# Two exhaust branches on one trunk: powder blockage and starvation

I want to know how the flow through a ventilated CVD enclosure changes when powder narrows its exhaust branch, and how it changes when a neighbouring branch is opened. A single branch has no neighbour, and without a trunk loss each branch sees the fan pressure directly and is independent of the others. The smallest network that couples one branch to another therefore has two branches and one trunk. I solve that network first, put numbers into it, and then compare it with the result for $N$ branches.

## Premises and conventions

1. The flow is steady and incompressible, with uniform density $\rho$ and no buoyancy. Air enters through the enclosure inlets, from one room at uniform pressure, and the ducts are tight.
2. Pressures are total pressures counted as suction, that is, room pressure minus local pressure. The enclosures and the junction of the branches are plenums in which I set the dynamic pressure to zero.
3. A volume flow is positive toward the fan. An element carrying the flow $Q$ loses the pressure $RQ|Q|$, with a positive coefficient $R$ that is independent of all flows. The branch coefficients $R_1$ and $R_2$ cover everything between the room and the junction. The trunk coefficient $R_t$ covers everything between the junction and the fan.
4. The fan holds a suction $P>0$ at the end of the trunk, whatever the flow.

With $p$ the suction at the junction, the pressure balances and continuity read

$$p=R_1Q_1|Q_1|=R_2Q_2|Q_2|,\qquad P-p=R_tQ|Q|,\qquad Q=Q_1+Q_2. \tag{1}$$

Both branch flows have the sign of $p$. So do $Q$ and $P-p$, and hence so does their source $P=p+(P-p)$. Since $P$ is positive, all flows run toward the fan, and I can drop the absolute values.

## The closed-form solution

The two branches share the same pressure drop, so $Q_1=Q_2\sqrt{R_2/R_1}$. Adding the losses along branch 2 and the trunk gives

$$P=Q_2^2\left[R_2+R_t\left(1+\sqrt{R_2/R_1}\right)^2\right], \tag{2}$$

which has one positive root. To scale it I take a reference coefficient $R_0$, that of a clean branch at its normal damper setting, and define

$$x=\sqrt{\frac{R_0}{R_1}},\qquad y=\sqrt{\frac{R_0}{R_2}},\qquad \beta=\frac{R_t}{R_0},\qquad Q_s=\sqrt{\frac{P}{R_0}}.$$

The numbers $x$ and $y$ say how open the branches are: 1 is the clean state and 0 is the limit of a sealed branch. With $D=1+\beta(x+y)^2$, the bracket in (2) equals $R_0D/y^2$, and the solution is

$$Q_1=\frac{Q_s\,x}{\sqrt D},\qquad Q_2=\frac{Q_s\,y}{\sqrt D},\qquad Q=\frac{Q_s(x+y)}{\sqrt D},\qquad p=\frac{P}{D}. \tag{3}$$

Differentiating at fixed $y$, I get

$$\frac{\partial Q_1}{\partial x}=Q_s\frac{1+\beta y(x+y)}{D^{3/2}},\qquad \frac{\partial Q_2}{\partial x}=-Q_s\frac{\beta y(x+y)}{D^{3/2}}, \tag{4}$$

$$\frac{\partial Q}{\partial x}=\frac{Q_s}{D^{3/2}},\qquad \frac{\partial p}{\partial x}=-\frac{2P\beta(x+y)}{D^2}. \tag{5}$$

For $\beta>0$ these derivatives keep their signs at all positive $x$ and $y$, so the signs hold for finite changes too. Opening branch 1 raises its own flow and the total flow. The larger total flow spends more of $P$ in the trunk, less suction is left at the junction, and branch 2 loses flow. Exchanging $x$ and $y$ gives the same statement for opening branch 2. At $\beta=0$ the cross derivative vanishes, which identifies the trunk loss as the coupling.

A blockage lowers $x$ and reverses each of these changes. The blocked branch loses flow, its neighbour gains, and the junction suction rises. By (4), the neighbour picks up the fraction

$$f=\frac{\beta y(x+y)}{1+\beta y(x+y)}<1 \tag{6}$$

of a small loss in branch 1. The remainder is missing from the trunk.

## The powder plug

I model the deposit as a short throat in branch 1, between the enclosure and the junction. It leaves open a fraction $a$ of the duct area $A$. The air accelerates into the throat without loss, fills it, and expands abruptly back into the duct. The Borda–Carnot law for such an expansion gives the loss $\tfrac12\rho(v_a-v)^2$, where $v_a=Q_1/(aA)$ is the speed in the throat and $v=Q_1/A$ the speed in the duct. This loss is quadratic in $Q_1$ and adds to that of the clean branch:

$$R_1=R_0\left[1+\kappa\left(\frac1a-1\right)^2\right],\qquad \kappa=\frac{\rho}{2A^2R_0}.$$

The openness of the branch and its inverse relation are then

$$x=\frac{a}{\sqrt{a^2+\kappa(1-a)^2}},\qquad a=\frac{1}{1+\sqrt{(x^{-2}-1)/\kappa}}. \tag{7}$$

For a thin deposit, $1-x=\tfrac12\kappa(1-a)^2$ to leading order. The flows in (3) therefore have no term of first order in the blocked area.

## Numbers for a growing plug

All the parameters are assumed, and the results belong to this model system. I take $P$ = 800 Pa, $R_0$ = 40000 Pa s²/m⁶, $R_t$ = 10000 Pa s²/m⁶, $\rho$ = 1.2 kg/m³ and a round branch duct of diameter 0.1 m. Of $R_0$, an assumed part $R_e$ = 5000 Pa s²/m⁶ belongs to the air inlet of the enclosure, which stays free of powder. The suction inside enclosure 1 is then

$$p_e=R_eQ_1^2. \tag{8}$$

These values give $\beta$ = 0.250, $\kappa$ = 0.243 and $Q_s$ = 0.141 m³/s. In the clean state, $x=y=1$, each branch carries $Q_0=Q_s/\sqrt{1+4\beta}$ = 0.100 m³/s, and (6) gives $f$ = 0.333. Keeping $y=1$ and narrowing the throat, I find from (3), (7) and (8):

| $a$ | $x$ | $Q_1$ (m³/s) | $Q_2$ (m³/s) | $Q$ (m³/s) | $p$ (Pa) | $p_e$ (Pa) |
|---|---|---|---|---|---|---|
| 1 | 1 | 0.100 | 0.100 | 0.200 | 400 | 50 |
| 0.5 | 0.897 | 0.0920 | 0.103 | 0.195 | 421 | 42.3 |
| 0.2 | 0.452 | 0.0517 | 0.114 | 0.166 | 524 | 13.4 |
| 0.1 | 0.220 | 0.0265 | 0.121 | 0.147 | 583 | 3.52 |
| 0 | 0 | 0 | 0.126 | 0.126 | 640 | 0 |

With half the area blocked, branch 1 has lost 8.0 % of its flow. At $a$ = 0.2 it has lost 48 %, while the trunk flow is down by the smaller amount of 17 % and the neighbour is up by 14 %.

For a sealed branch, (3) gives the ratios to the clean junction suction $p_0$ and the clean trunk flow $2Q_0$:

$$\frac{p}{p_0}=\frac{1+4\beta}{1+\beta},\qquad \frac{Q}{2Q_0}=\frac12\sqrt{\frac{1+4\beta}{1+\beta}}. \tag{9}$$

Here they are 1.60 and 0.632. The trunk keeps more than half its flow when enclosure 1 has none. An alarm set to trip on low junction suction is not tripped by the plug at any stage, because by (5) the plug moves $p$ away from the trip point.

## When dilution fails

Let a process gas leak into enclosure 1 at the volume rate $q$, measured at the temperature and pressure of the enclosure. I take the enclosure to be well mixed, the room air to be free of the gas, and the leak to be a trace that changes neither the density nor the flows. The steady balance $q=cQ_1$ fixes the mole fraction $c$. Keeping it at or below a ceiling $c_{\max}$ requires

$$Q_1\ge Q_{\min}=\frac{q}{c_{\max}}.$$

With an assumed leak of 250 cm³/s and an assumed ceiling of 0.5 %, $Q_{\min}$ is 0.0500 m³/s.

Put $m=Q_{\min}/Q_s$. By (3), the limiting openness satisfies $x^2=m^2[1+\beta(x+y)^2]$, or

$$(1-\beta m^2)x^2-2\beta m^2y\,x-m^2(1+\beta y^2)=0.$$

If $\beta m^2<1$, which says that the fan can drive $Q_{\min}$ through the trunk by itself, the product of the roots is negative and one root is positive:

$$x_*=\frac{\beta m^2y+m\sqrt{1+\beta y^2-\beta m^2}}{1-\beta m^2}. \tag{10}$$

Since $Q_1$ rises with $x$, the ceiling is met for $x\ge x_*$. Both terms of the numerator grow with $y$, so a more open neighbour leaves room for less powder.

In my example $\beta m^2$ = 0.0312. With the neighbour at its normal setting, (10) gives $x_*$ = 0.435, and (7) turns this into an open area fraction of 0.192. Now I open the damper of branch 2 fully, which I assume lowers $R_2$ to 10000 Pa s²/m⁶, so that $y$ = 2.0. The limit moves to $x_*$ = 0.577, an open area fraction of 0.258.

The plug with $a$ = 0.2 lies between these two limits. It meets the ceiling with the neighbour at its normal setting and breaks it with the neighbour fully open, although nothing in branch 1 has changed.

How far can the throat close before enclosure 1 is starved? The plot shows $Q_1$ from (3) and (7) against $a$ for the two damper settings, at fixed $P$ = 800 Pa, $\beta$ = 0.250 and $\kappa$ = 0.243: both curves are nearly flat while the deposit is thin and fall steeply once the throat is narrow. Opening the neighbour lowers the whole curve, so that it drops below $Q_{\min}$ = 0.0500 m³/s already at $a$ = 0.258 instead of 0.192.

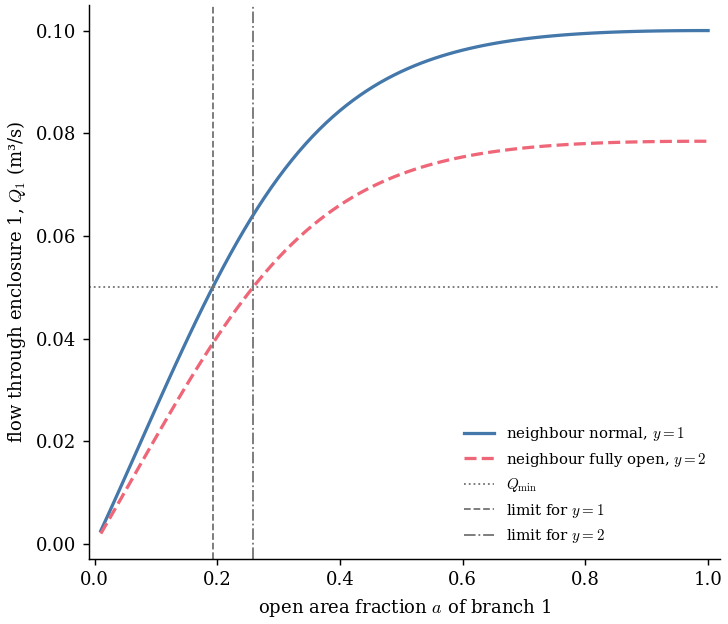

An intermediate damper setting shows what measurements on the common duct can resolve. In (3), $p$ and $Q$ depend on the branches through the sum $x+y$. If branch 2 is opened to $y=2-x$, both return to their clean values, while $Q_1=xQ_0$. For the same plug this takes $R_2$ = 1.67 × 10⁴ Pa s²/m⁶, which is within the range of the damper.

| State | $y$ | $Q_1$ (m³/s) | $Q$ (m³/s) | $p$ (Pa) | $p_e$ (Pa) | $c$ (%) |
|---|---|---|---|---|---|---|
| Clean | 1 | 0.100 | 0.200 | 400 | 50 | 0.250 |
| Plug, neighbour normal | 1 | 0.0517 | 0.166 | 524 | 13.4 | 0.483 |
| Plug, neighbour at $y=2-x$ | 1.55 | 0.0452 | 0.200 | 400 | 10.2 | 0.553 |
| Plug, neighbour fully open | 2 | 0.0404 | 0.219 | 320 | 8.17 | 0.619 |

In the third row the trunk flow and junction suction equal those of the clean system, yet enclosure 1 is above its ceiling. In the fourth row the trunk carries more than it did when clean, and the enclosure is further above the ceiling. The enclosure suction does separate the acceptable states from the others. By (8), with $R_e$ fixed, $c\le c_{\max}$ is equivalent to $p_e\ge R_eQ_{\min}^2$ = 12.5 Pa, whether the flow was lost to powder or to a neighbour.

## Comparison with the general statement

For $N$ branches meeting at one junction under the same premises, define $g_i=R_i^{-1/2}$ and $S=\sum_i g_i$. Each branch carries $Q_i=g_i\sqrt p$, so $Q=S\sqrt p$. The trunk balance becomes $P=p(1+R_tS^2)$, and

$$Q_i=g_i\sqrt{\frac{P}{1+R_tS^2}}. \tag{11}$$

For $N=2$ I have $g_1=x/\sqrt{R_0}$, $g_2=y/\sqrt{R_0}$ and $1+R_tS^2=D$, so (11) reproduces (3).

The correspondence also runs the other way. In (11), the other branches act on branch 1 through the sum of their $g_i$. Any such network is therefore, as seen from branch 1, my two-branch model with $y=\sqrt{R_0}\,(S-g_1)$. Connecting a third clean branch beside a normal branch 2 makes $y=2$, and it leaves the plugged enclosure with the same 0.0404 m³/s as opening the damper did.

Let $\theta=R_tS^2/(1+R_tS^2)$ be the share of the fan pressure lost in the trunk, and $w_j=g_j/S$ the share of the flow carried by branch $j$. Logarithmic differentiation of (11) gives

$$\frac{\partial\ln Q_i}{\partial\ln g_j}=\delta_{ij}-\theta w_j,\qquad \frac{\partial\ln Q}{\partial\ln g_j}=(1-\theta)w_j, \tag{12}$$

where $\delta_{ij}$ is 1 for $i=j$ and 0 otherwise. For $R_t>0$ and open branches, $0<\theta w_j<1$. Opening any branch thus raises its own flow and lowers the flow in every other open branch, each by the same fraction. For two branches, $\theta w_1=\beta x(x+y)/D$, which is the value of $-(x/Q_2)\,\partial Q_2/\partial x$ from (4). In the clean example $\theta$ = 0.500 and $w_1=1/2$, so the logarithmic sensitivities to $g_1$ are 0.750 for branch 1 itself, −0.250 for its neighbour and 0.250 for the trunk.

The number of branches sets how large a trace one blockage leaves in the common duct. Take $N$ identical branches with trunk share $\theta_0$ when clean, and seal one of them. Then $S$ falls by the factor $(N-1)/N$, and (11) gives

$$\frac{p}{p_0}=\frac{1}{1-\theta_0(2N-1)/N^2},\qquad \frac{Q}{Q_{\mathrm{clean}}}=\frac{N-1}{N}\sqrt{\frac{p}{p_0}}. \tag{13}$$

For $N=2$, where $\theta_0=4\beta/(1+4\beta)$, this is (9): the junction suction rises by 60 % and the trunk flow falls by 37 %. For $N$ = 10 at the same $\theta_0$, the rise is 10 % and the fall is 5.4 %. Both ratios in (13) tend to 1 as $N$ grows, while the flow through the sealed enclosure is zero at every $N$.